Dear colleague,

The rate at which copper displaces p-type silicon in a bath of copper sulfate and HF, and the potential your wafer takes up meanwhile, both follow from one balance of charge. The smallest model that carries this balance has one potential and two reaction channels. I solve it in closed form and then set it beside the formula for arbitrary Tafel slopes.

**One potential, two channels**

Take a patch of bare silicon and a patch of copper, each of fixed area $S$. They are joined without resistance and face a bath of uniform, constant composition and potential. The solid then has a single electrode potential $E$, measured against a fixed reference electrode. Raising $E$ by $\delta E$ lowers the Fermi level by $q\,\delta E$, where $q$ is the elementary charge. I write $V_T=k_BT/q$ and allow two reactions, the anodic one on silicon and the cathodic one on copper:

$$\mathrm{Si+6\,HF+4\,h^+\to SiF_6^{2-}+6\,H^+},\qquad \mathrm{Cu^{2+}+2\,e^-\to Cu}.$$

Their equilibrium potentials in the bath are $E_a$ and $E_c$, with $\Delta=E_c-E_a>0$. The current densities $i_a$ and $i_c$ are positive magnitudes, each referred to the area of its own patch. By Tafel control I mean that the forward surface reactions set these currents: transport imposes no limit, and the reverse reactions are dropped. I restore the reverse reactions at the end.

The silicon channel has one level, the valence-band edge at the surface, which I hold fixed relative to the solution. The holes are nondegenerate and in equilibrium with the bulk, so a rise $\delta E$ multiplies their surface concentration by $\exp(\delta E/V_T)$. Let the capture of the first hole be the slow step, with a rate proportional to that concentration.

The copper channel has one barrier, that for transfer of the first electron to the ion. I take it to be symmetric, so that it rises by $q\,\delta E/2$, and give the rate an Arrhenius form with a constant prefactor. The two currents are then

$$i_a=i_{0a}\exp\frac{E-E_a}{V_T},\qquad i_c=i_{0c}\exp\frac{E_c-E}{2V_T}.\tag{1}$$

The exchange current densities $i_{0a}$ and $i_{0c}$ are the forward rates at the respective equilibrium potentials.

**The solution**

With no external lead, a steady state requires $Si_a=Si_c$. Put $y=\exp[(E-E_a)/2V_T]$ and $K=\exp(\Delta/2V_T)$. Then $i_a=i_{0a}y^2$ and $i_c=i_{0c}K/y$, and the balance is the cubic

$$y^3=K\,\frac{i_{0c}}{i_{0a}}.$$

Its single positive root gives the common current density $i$, which is the displacement current density, and the mixed potential $E_m$:

$$i=i_{0a}^{1/3}\,i_{0c}^{2/3}\exp\frac{\Delta}{3V_T},\qquad E_m=E_a+\frac{\Delta}{3}+\frac{2V_T}{3}\ln\frac{i_{0c}}{i_{0a}}.\tag{2}$$

Per unit area and time, $i/2q$ copper atoms arrive on one patch and $i/4q$ silicon atoms leave the other.

The wafer reaches this state by charging itself. Give the two patches together a constant capacitance $CS$. Deposition removes electrons and dissolution removes holes, so $C\,dE/dt=i_c-i_a$. With $u=\exp[(E-E_m)/2V_T]$ this becomes

$$\frac{du}{dt}=\frac{1-u^3}{3\tau},\qquad \tau=\frac{2CV_T}{3i}.$$

The right side is positive for $u<1$ and negative for $u>1$. Every starting potential therefore moves toward $E_m$, and a small departure decays as $e^{-t/\tau}$.

**The general statement**

Keep the equal areas, the single potential and Tafel control, but let the channels have any constant positive slopes $b_a$ and $b_c$. These are volts per e-fold of current; divide your slopes per decade by $\ln 10$ to obtain them. At the balance the two Tafel laws read

$$E_m-E_a=b_a\ln\frac{i}{i_{0a}},\qquad E_c-E_m=b_c\ln\frac{i}{i_{0c}}.$$

Adding them eliminates $E_m$: the two overpotentials together use up $\Delta$. Solving for the current gives

$$\ln i=\frac{E_c-E_a+b_a\ln i_{0a}+b_c\ln i_{0c}}{b_a+b_c},\qquad E_m=E_a+b_a\ln\frac{i}{i_{0a}}.\tag{3}$$

You may use any unit of current density in the logarithms, provided it is the same in all three, because the weights $b_a/(b_a+b_c)$ and $b_c/(b_a+b_c)$ sum to one.

The model has $b_a=V_T$ and $b_c=2V_T$. The weights are then $1/3$ and $2/3$, the sum of the slopes is $3V_T$, and (3) turns into (2) term by term. The unequal slopes also show which weight goes where: each exchange current carries its own slope. The channel whose current responds less to potential, here copper, has the stronger hold on the rate.

**Numbers**

I take $T$ = 300 K and assume $E_a$ = −0.4 V, $E_c$ = 0.2 V, $i_{0a}$ = 1.0 × 10⁻¹⁰ A/cm², $i_{0c}$ = 1.0 × 10⁻⁶ A/cm² and $C$ = 0.1 F/m². All results below belong to the model with these assumed parameters.

The slopes are $b_a$ = 25.9 mV and $b_c$ = 51.7 mV. Equation (2) gives $i$ = 0.106 mA/cm² and $E_m$ = -41.3 mV. The driving voltage divides into 359 mV of anodic and 241 mV of cathodic overpotential, and $\tau$ = 1.62 ms. With an atomic mass $m$ = 63.546 amu, the copper patch gains mass at the rate $mi/2q$ = 3.50 × 10⁻⁸ g/(cm² s).

Now change one channel at a time. Let the copper rate at fixed $E$ be proportional to the Cu²⁺ concentration $c$, and let the solution be ideal. In the cubic this means $Ki_{0c}\propto c$. To use (3) you need the two factors separately. The Nernst equation shifts $E_c$ by $(V_T/2)\,\delta\ln c$, so $K\propto c^{1/4}$ and hence $i_{0c}\propto c^{3/4}$. For the silicon channel, raise $i_{0a}$ at fixed $E_a$.

| Case | $E_m$ (mV) | $i$ from the cubic (mA/cm²) | $i$ from (3) (mA/cm²) |
|---|---|---|---|
| Reference | -41.3 | 0.106 | 0.106 |
| $c$ raised tenfold | -1.6 | 0.493 | 0.493 |
| $i_{0a}$ raised tenfold | -80.9 | 0.229 | 0.229 |

Both changes speed up the displacement, by factors of 4.64 and 2.15, but they move the potential by 39.7 mV in opposite directions. The sign of the shift thus tells you which channel was made faster. Notice also that $i\propto c^{2/3}$, although the copper step itself is of first order. Since changing $c$ leaves the silicon channel untouched, a plot of your open-circuit potential against $\ln i$ for a series of copper concentrations traces the anodic line, with slope $b_a$.

The rising silicon lines cross the falling copper lines at the three marked balances of the table when the currents (1) are drawn on a logarithmic scale against $E$, for the reference parameters at 300 K and with either $c$ or $i_{0a}$ raised tenfold. Raising $c$ moves the balance up the silicon line to a higher potential, while raising $i_{0a}$ moves it up the copper line to a lower one. The silicon line is twice as steep, so the same shift of 39.7 mV gains twice as much in $\ln i$ along it.

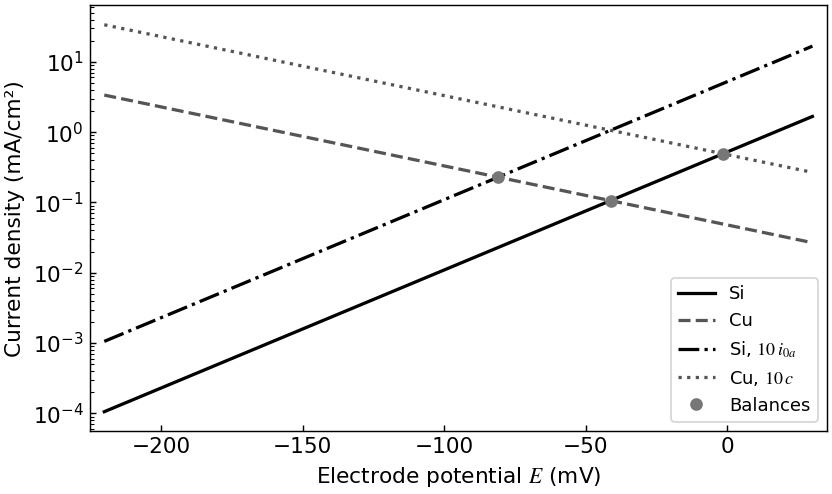

**Unequal areas and reverse reactions**

If the copper area is $r$ times the silicon area, the balance is $i_a=ri_c$. Equation (3) then gives $i_a$ and $E_m$ once $i_{0c}$ is replaced by $ri_{0c}$. In the model $i_a=ir^{2/3}$ and $i_c=ir^{-1/3}$, with $i$ the value for equal areas. At $r=1/8$ the silicon current density falls to a quarter, while that on copper doubles.

To restore the reverse reactions, suppose that each slow step occurs once per reaction as written and that the other steps are in equilibrium. Detailed balance then multiplies the currents (1) by $1-\epsilon_a$ and $1-\epsilon_c$, where

$$\epsilon_a=\exp\left[-\frac{4(E-E_a)}{V_T}\right],\qquad \epsilon_c=\exp\left[-\frac{2(E_c-E)}{V_T}\right].$$

For equal areas, adding the overpotentials as before gives the net current density

$$i'=i\,(1-\epsilon_a)^{1/3}(1-\epsilon_c)^{2/3},$$

with $\epsilon_a$ and $\epsilon_c$ evaluated at the new balance. That balance lies between $E_a$ and $E_c$, so both factors are below one and the Tafel rate is an upper bound. Solving the balance numerically for the reference case, I find $i'$ below $i$ by a fraction 5.2 × 10⁻⁹. With an assumed smaller driving voltage $\Delta$ = 0.3 V and the same exchange currents, the cathodic overpotential from (2) falls to 41.3 mV and the shortfall grows to 2.6 percent. Since the exponents $1/3$ and $2/3$ sum to one, the shortfall $1-i'/i$ cannot exceed the larger of $\epsilon_a$ and $\epsilon_c$. Within the model, you may therefore drop the reverse reactions from the rate when both lie below the relative precision you want.